Dear colleague,

The virtual pressure of H atoms in the H₂ + Br₂ chain rests on one assumption that you can check from the gas composition and one ratio of rate constants: that the second propagation step is rate determining. The two steps are

(1) Br + H₂ ⇌ HBr + H
(2) H + Br₂ ⇌ HBr + Br

I take ideal gases at one fixed temperature, mass-action rates written in partial pressures p, and a given p(Br). H atoms are made and consumed by these two steps alone and are in a steady state, with both steps running forward on balance. The rate constants are k₁, k₂ forward and k₋₁, k₋₂ backward, with K₁ = k₁/k₋₁ and K₂ = k₂/k₋₂. Define two pressures:

U = K₁ p(Br) p(H₂)/p(HBr)
L = p(HBr) p(Br)/[K₂ p(Br₂)]

The affinities, RT times the logarithm of forward over backward rate, are A₁ = RT ln[U/p(H)] and A₂ = RT ln[p(H)/L]. Both are positive, so L < p(H) < U. Nothing has yet been said about which step is slow.

**Where the assumption enters**

It enters when you replace p(H) by U, the virtual pressure, which sets A₁ = 0. To see what that costs, equate the net rates of the two steps:

k₋₁ p(HBr) [U − p(H)] = k₂ p(Br₂) [p(H) − L]

Let ρ = k₂ p(Br₂)/[k₋₁ p(HBr)]. This is the rate at which H goes forward through step 2, divided by the rate at which it returns through step 1. Calling step 2 rate determining means letting ρ → 0, and then p(H) → U.

**The correction**

For any ρ the balance gives

p(H) = (U + ρL)/(1 + ρ)

a weighted mean of the two bounds. To first order in ρ,

p(H) ≈ U − ρ(U − L)

so the virtual pressure is too high by the fraction ρ(1 − L/U) of itself. Here L/U = p(HBr)²/[K₁K₂ p(H₂) p(Br₂)], from which p(Br) has dropped out.

**How large it is**

I have no measured constants here, so these are model values, all assumed: k₂/k₋₁ = 10, K₁ = 10⁻⁷, K₂ = 10¹⁸ and p(Br) = 10⁻⁴ Pa. Take a mixture with 20 kPa H₂, 0.5 kPa Br₂ and 50 kPa HBr. Then:

• ρ = 0.100
• U = 4.00 × 10⁻¹² Pa and L = 1.00 × 10⁻²⁰ Pa
• first-order correction: −10.0 % of U
• full correction: −9.09 % of U, so p(H) = 3.64 × 10⁻¹² Pa

Now take a mixture with less product, 36.5 kPa H₂ and 17 kPa each of Br₂ and HBr. With the same constants ρ = 10.0. The first-order formula would make p(H) negative, so the full one is needed: p(H) is 0.0909 of U. The bound still holds, but as an estimate of the H level it is too high by a factor of 11.0.

So before you quote a virtual pressure for H, work out ρ. The full correction is the fraction (1 − L/U)ρ/(1 + ρ) of U, which is less than ρ. A small ρ therefore justifies the estimate; the inequality p(H) < U does not by itself.

How far can you trust the first-order correction as ρ grows? The plot shows the sizes of the first-order and full downward corrections, as fractions of U, against ρ, with L/U held at 2.50 × 10⁻⁹, its value in the first mixture; the vertical lines mark ρ for the two mixtures. The curves nearly coincide at small ρ, but near ρ = 1 the first-order correction reaches the whole of U and goes on rising, while the full one levels off just below U.

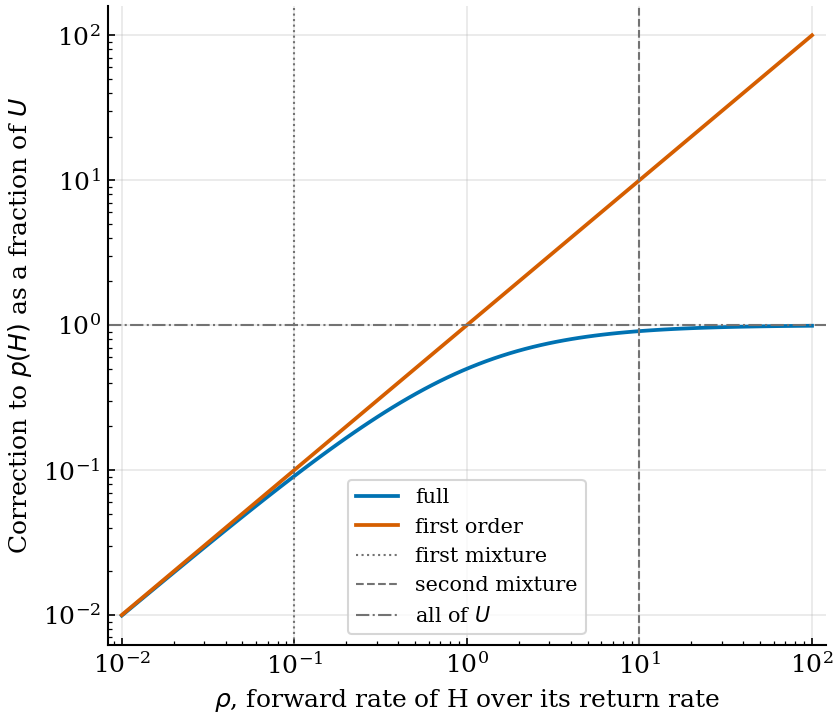

With best regards,
your theorist